**Conventions.** All quantities are real. The data vector $y$ has $m$ entries, the parameter vector $p$ has $n$, and the model is linear, $y\approx Ap$. The weight matrix $W$ is symmetric and positive definite, $W^{1/2}$ is its symmetric positive root, and $\lambda>0$. All parameters are expressed in one common unit, so that $\lVert p-p_0\rVert^2$ is a sum of like terms. The shorthand is

$$d=p-p_0,\qquad B=W^{1/2}A,\qquad g=W^{1/2}(y-Ap_0),\qquad H=B^TB+\lambda I .$$

## Problem 1. Why the prior value enters twice

Minimise

$$J(p)=(y-Ap)^TW(y-Ap)+\lambda\lVert p-p_0\rVert^2$$

without assuming that $A$ has full rank. Show that the minimum is unique, and find the error made when $p_0$ is left out of the residual.

**Solution.** Since $y-Ap=(y-Ap_0)-Ad$, the objective becomes

$$J=\lVert g-Bd\rVert^2+\lambda\lVert d\rVert^2=\lVert g\rVert^2-2d^TB^Tg+d^THd .$$

For $d\neq0$, $d^THd=\lVert Bd\rVert^2+\lambda\lVert d\rVert^2>0$, so $H$ is invertible for any rank of $A$. With $\hat d=H^{-1}B^Tg$, completing the square gives

$$J=\lVert g\rVert^2-\hat d^TH\hat d+(d-\hat d)^TH(d-\hat d).$$

The last term vanishes at $d=\hat d$ and is positive elsewhere, which proves uniqueness. In the original variables,

$$\boxed{\hat p=p_0+(A^TWA+\lambda I)^{-1}A^TW(y-Ap_0)}$$

The first $p_0$ restores the origin from which $d$ is measured. The second removes from the data what the prior value already explains. Writing $p_0=H^{-1}(A^TWA+\lambda I)p_0$ merges the two:

$$\hat p=H^{-1}(A^TWy+\lambda p_0).$$

The faulty expression $p_0+H^{-1}A^TWy$ exceeds $\hat p$ by $H^{-1}A^TWA\,p_0$: it counts the prior's prediction a second time.

## Problem 2. Which singular values, and what is filtered

Diagonalise the solution. Show that the result does not depend on which square root of $W$ is used, and find what happens to a parameter combination that the data do not see.

**Solution.** Let $v_1,\dots,v_n$ be an orthonormal basis of parameter space made of eigenvectors of $B^TB$, with eigenvalues $s_k^2\ge0$. For $s_k>0$ put $u_k=Bv_k/s_k$. These $u_k$ are orthonormal, and $B=\sum_{s_k>0}s_ku_kv_k^T$ is the singular value decomposition.

Expand $\hat d=\sum_k\hat c_kv_k$. Because $Hv_k=(s_k^2+\lambda)v_k$, the equation $H\hat d=B^Tg$ separates:

$$\hat c_k=\frac{s_k\,u_k^Tg}{s_k^2+\lambda}=f_k\,\frac{u_k^Tg}{s_k},\qquad \boxed{f_k=\frac{s_k^2}{s_k^2+\lambda}}\qquad(s_k>0).$$

The factor $u_k^Tg/s_k$ is the unregularised amplitude. The filter $f_k$ therefore multiplies the displacement from $p_0$, not the parameter itself. For $s_k=0$ the right-hand side has no component along $v_k$, so $\hat c_k=0$ and that combination keeps its prior value. This remains true as $\lambda\to0^+$, while every mode with $s_k>0$ then goes to its unregularised amplitude.

Now let $L$ be any square matrix with $L^TL=W$, such as a Cholesky factor. Then $LA=QB$ with $Q=LW^{-1/2}$, and

$$Q^TQ=W^{-1/2}L^TLW^{-1/2}=I .$$

An orthogonal factor on the left changes neither $B^TB$ nor its eigenvectors, so $s_k$, $v_k$ and $f_k$ are the same for every such root.

## Problem 3. Bias relative to what, and a variance that misleads

Let $y=Ap_*+\varepsilon$, where $\varepsilon$ has zero mean and covariance $W^{-1}$. Write $p_*-p_0=\sum_kc_kv_k$. Find the bias and variance of $\hat c_k$ at fixed $p_*$, the singular value at which the variance is largest, and the $\lambda$ that minimises the mean squared error of one mode.

**Solution.** The whitened noise $W^{1/2}\varepsilon$ has covariance $W^{1/2}W^{-1}W^{1/2}=I$. Its projections $\eta_k=u_k^TW^{1/2}\varepsilon$ are thus uncorrelated and have unit variance. Since $u_k^Tg=s_kc_k+\eta_k$,

$$\hat c_k=f_kc_k+\frac{s_k}{s_k^2+\lambda}\,\eta_k .$$

Taking mean and variance gives

$$\boxed{\frac{\mathrm E[\hat c_k]-c_k}{c_k}=-\frac{\lambda}{s_k^2+\lambda},\qquad \operatorname{Var}\hat c_k=\frac{s_k^2}{(s_k^2+\lambda)^2}}$$

where the ratio requires $c_k\ne0$. The bias is relative to the true displacement from $p_0$. If $p_0$ happens to be right along $v_k$, the bias of that mode is zero for every $\lambda$.

The standard deviation $s/(s^2+\lambda)$ has the derivative $(\lambda-s^2)/(s^2+\lambda)^2$. It peaks at $s=\sqrt\lambda$ with the value $1/(2\sqrt\lambda)$ and falls to zero on both sides. For $s\gg\sqrt\lambda$ the spread is small because the data fix the mode. For $s\ll\sqrt\lambda$ it is small because the estimate hardly leaves $p_0$. A small sampling variance by itself is therefore no sign of a well-determined parameter.

The mean squared error of one mode is

$$M_k(\lambda)=\frac{s_k^2+\lambda^2c_k^2}{(s_k^2+\lambda)^2},\qquad \frac{dM_k}{d\lambda}=\frac{2s_k^2(\lambda c_k^2-1)}{(s_k^2+\lambda)^3}.$$

For $s_k>0$ and $c_k\neq0$ the derivative changes from negative to positive at $\lambda=1/c_k^2$. The best $\lambda$ for a mode is set by the size of its true displacement and does not contain $s_k$.

## Problem 4. The prior width and two different error bars

Add two premises: the noise is Gaussian, and $d$ has a Gaussian prior with zero mean and covariance $\tau^2I$. Find $\lambda$, its counterpart in an unweighted fit, and the relation between the posterior variance and the sampling variance of Problem 3.

**Solution.** By Bayes' theorem the posterior density is proportional to

$$\exp\!\left(-\tfrac12\lVert g-Bd\rVert^2-\tfrac1{2\tau^2}\lVert d\rVert^2\right).$$

The common factor $\tfrac12$ drops out of the maximisation, so the most probable $d$ minimises $J$ with

$$\boxed{\lambda=1/\tau^2}$$

This value presupposes that $W$ is the inverse noise covariance. For independent noise of equal standard deviation $\sigma$, $W=I/\sigma^2$. Multiplying $J$ by $\sigma^2$ gives the unweighted objective $\lVert y-Ap\rVert^2+\mu\lVert p-p_0\rVert^2$ with $\mu=\sigma^2/\tau^2$. The two penalty constants differ by the factor $\sigma^2$.

The exponent is quadratic in $d$ with matrix $H$, so the posterior covariance is $H^{-1}$ and mode $k$ has posterior variance $1/(s_k^2+\lambda)$. This exceeds the sampling variance. The difference is the squared bias averaged over the prior, for which $\mathrm E[c_k^2]=\tau^2=1/\lambda$:

$$\frac{s_k^2}{(s_k^2+\lambda)^2}+\frac{\lambda^2}{(s_k^2+\lambda)^2}\,\frac1\lambda=\frac1{s_k^2+\lambda}.$$

The sampling variance describes the scatter of repeated fits about their own mean. The posterior variance also contains the uncertainty about where that mean lies relative to the truth.

## Problem 5. A fixed total charge changes the modes

Let the parameters be point charges with a prescribed sum, and let $p_0$ have that sum. Adapt the result, and show that the singular values of the constrained fit need not be among those of $B$.

**Solution.** Admissible displacements have entries that sum to zero. Let the $n-1$ columns of $N$ be an orthonormal basis of such vectors, and write $p=p_0+Nz$. Since $N^TN=I$, the penalty keeps its form, $\lVert Nz\rVert^2=\lVert z\rVert^2$, and

$$J=\lVert g-BNz\rVert^2+\lambda\lVert z\rVert^2 .$$

Problems 1 to 4 hold with $B$ replaced by $BN$. A Gaussian prior of width $\tau$ now refers to $z$.

For two charges with $B^TB=\mathrm{diag}(\alpha,\beta)$ the allowed direction is $(1,-1)^T/\sqrt2$, and its squared singular value is $(\alpha+\beta)/2$. For $\alpha\neq\beta$ this equals neither $\alpha$ nor $\beta$. The filters must therefore be computed after the constraint has been imposed.

## Problem 6. The buried carbon as a single mode

The etch gas tetrafluoromethane, CF₄, is represented by a model: a carbon charge at the origin and four fluorine charges at distance $b$ along

$$n_1=\tfrac{(1,1,1)}{\sqrt3},\quad n_2=\tfrac{(1,-1,-1)}{\sqrt3},\quad n_3=\tfrac{(-1,1,-1)}{\sqrt3},\quad n_4=\tfrac{(-1,-1,1)}{\sqrt3}.$$

The molecule is neutral. Its electrostatic potential is sampled at 14 points at distance $r>b$ from the carbon: four along $n_j$, four along $-n_j$, and six along $\pm x,\pm y,\pm z$. The noise is independent with equal standard deviation $\sigma$. Find the modes and their singular values, with charges in units of $e$.

**Solution.** Permuting the coordinates and reversing two of them at a time gives 24 orthogonal maps. Each sends the set of fluorines to itself and the set of sampling points to itself. Since the $n_j$ span space, different maps permute the fluorines differently, so all $4!=24$ permutations occur. Hence $B^TB$ has one common carbon–fluorine element, one common fluorine diagonal element and one common fluorine–fluorine off-diagonal element.

Order the charges as (C, F₁, F₂, F₃, F₄). Any vector with zero carbon charge and fluorine charges summing to zero is then an eigenvector of $B^TB$, and all such vectors share one eigenvalue. They form three dipole modes, for example $(0,1,1,-1,-1)^T/2$. The remaining neutral direction orthogonal to them is

$$v_C=\frac{1}{\sqrt{20}}(4,-1,-1,-1,-1)^T .$$

The carbon charge occurs in this mode alone, with the coefficient $4/\sqrt{20}=2/\sqrt5$.

Let $x=b/r$ and $k=e/(4\pi\varepsilon_0)$. The law of cosines, with $n_i\cdot n_j=-1/3$ for $i\neq j$, gives the potential of $v_C$ as $h_i=kF_i/(\sqrt{20}\,r)$, where

$$F_1=4-\frac1{1-x}-\frac3{\sqrt{1+x^2+2x/3}},\qquad F_2=4-\frac1{1+x}-\frac3{\sqrt{1+x^2-2x/3}},$$

$$F_3=4-\frac2{\sqrt{1+x^2-2x/\sqrt3}}-\frac2{\sqrt{1+x^2+2x/\sqrt3}}$$

refer to the points along $n_j$, along $-n_j$ and on the axes. Summing squares over the points,

$$s_C^2=\frac{4h_1^2+4h_2^2+6h_3^2}{\sigma^2}.$$

For the dipole mode written above, the same sum gives

$$s_D^2=\left(\frac{k}{\sigma r}\right)^2(D_1^2+D_2^2+2D_3^2),$$

$$D_1=\frac1{1-x}-\frac1{\sqrt{1+x^2+2x/3}},\qquad D_2=\frac1{1+x}-\frac1{\sqrt{1+x^2-2x/3}},$$

$$D_3=\frac1{\sqrt{1+x^2-2x/\sqrt3}}-\frac1{\sqrt{1+x^2+2x/\sqrt3}} .$$

Expansion in $x$ shows what "buried" means. The terms of order $x^0$, $x^1$ and $x^2$ cancel in each $F_i$, leaving

$$F_1=-\tfrac{20}9x^3+\dots,\qquad F_2=\tfrac{20}9x^3+\dots,\qquad F_3=\tfrac{14}9x^4+\dots$$

The carbon mode thus has an octupole as its leading field, while $D_1$, $D_2$ and $D_3$ begin at order $x$. Inserting the leading terms,

$$\frac{s_C}{s_D}\to\frac{10}{3\sqrt{35}}\left(\frac br\right)^2\qquad(b/r\to0).$$

Moving the sampling points outwards therefore weakens the carbon mode faster than the dipole modes.

## Problem 7. The carbon charge and its uncertainty

Take an assumed bond length $b=$ 1.3 Å, an assumed sampling radius $r=$ 3.5 Å and an assumed noise $\sigma=$ 0.05 V. The assumed prior has a carbon charge $q_0=$ 0.4 $e$, fluorine charges $-q_0/4$ and a width $\tau=$ 0.2 $e$ per neutral mode. Made-up potential readings have the class means $\bar y_1=$ −0.12 V along $n_j$, $\bar y_2=$ 0.08 V along $-n_j$ and $\bar y_3=$ 0.02 V on the axes. Find the carbon charge, its bias and its error bars. Which noise level would raise the carbon filter to $9/10$?

**Solution.** With charges in units of $e$, $\lambda=1/\tau^2=$ 25. The formulas of Problem 6 give $h_1=$ −0.128 V, $h_2=$ 0.0841 V and $h_3=$ 0.0249 V per unit amplitude. The filters and the sampling standard deviations of the mode amplitudes follow:

| Mode | $s$ | $f$ | Standard deviation / $e$ |
|---|---|---|---|
| carbon | 6.26 | 0.610 | 0.0975 |
| each dipole | 80.7 | 0.996 | 0.0123 |

The prior charges are a multiple of $v_C$, and $h$ is constant within each class of points. The carbon charge therefore depends on the readings through their class means. Without regularisation it is

$$q_{LS}=\frac2{\sqrt5}\,\frac{4h_1\bar y_1+4h_2\bar y_2+6h_3\bar y_3}{4h_1^2+4h_2^2+6h_3^2},$$

which equals 0.836 $e$. The filter acts on the displacement from the prior value:

$$\hat q_C=q_0+f_C\,(q_{LS}-q_0).$$

The regularised carbon charge is **0.666 $e$**. Multiplying $q_{LS}$ itself by $f_C$ would give 0.510 $e$, which is the answer for $q_0=0$.

For a true carbon charge $q_*$ in the model, the expected error is $-(1-f_C)(q_*-q_0)$, where $1-f_C=$ 0.390. The standard deviations of the carbon charge are the mode values times $2/\sqrt5$:

- unregularised fit, $(2/\sqrt5)/s_C$: 0.143 $e$;
- regularised fit, sampling, $(2/\sqrt5)\,s_C/(s_C^2+\lambda)$: 0.0872 $e$;
- posterior, with Gaussian noise and prior, $(2/\sqrt5)/\sqrt{s_C^2+\lambda}$: 0.112 $e$.

The sampling value is below the posterior value because it leaves out the uncertainty of the bias, and below the unregularised value because the filter multiplies the noise by $f_C<1$.

Whereas the posterior standard deviation of the carbon charge levels off as the noise $\sigma$ grows, the sampling value of the regularised fit passes through a maximum and falls again, and the unregularised value keeps rising in proportion to $\sigma$. The plot shows all three against $\sigma$ with $b=$ 1.3 Å, $r=$ 3.5 Å and $\tau=$ 0.2 $e$ held fixed. They nearly coincide at low noise, and the maximum lies at $\sigma=$ 0.0626 V, where $s_C=\sqrt\lambda$.

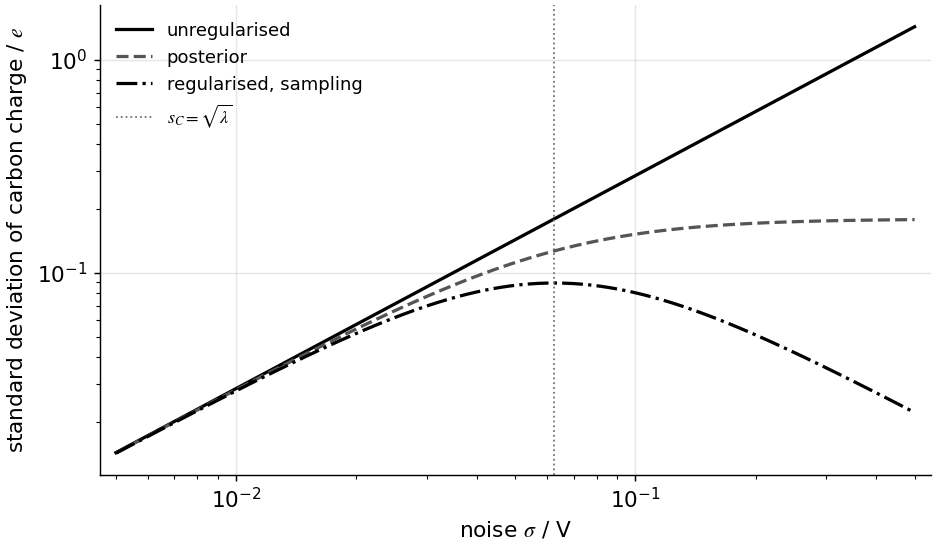

A filter of $9/10$ requires $s_C^2=9\lambda$. Since $s_C\propto1/\sigma$ at fixed geometry, the required noise is $\sigma'=\sigma s_C/(3\sqrt\lambda)$, or 0.0209 V. At that noise the prior still supplies one tenth of the weight in the carbon charge.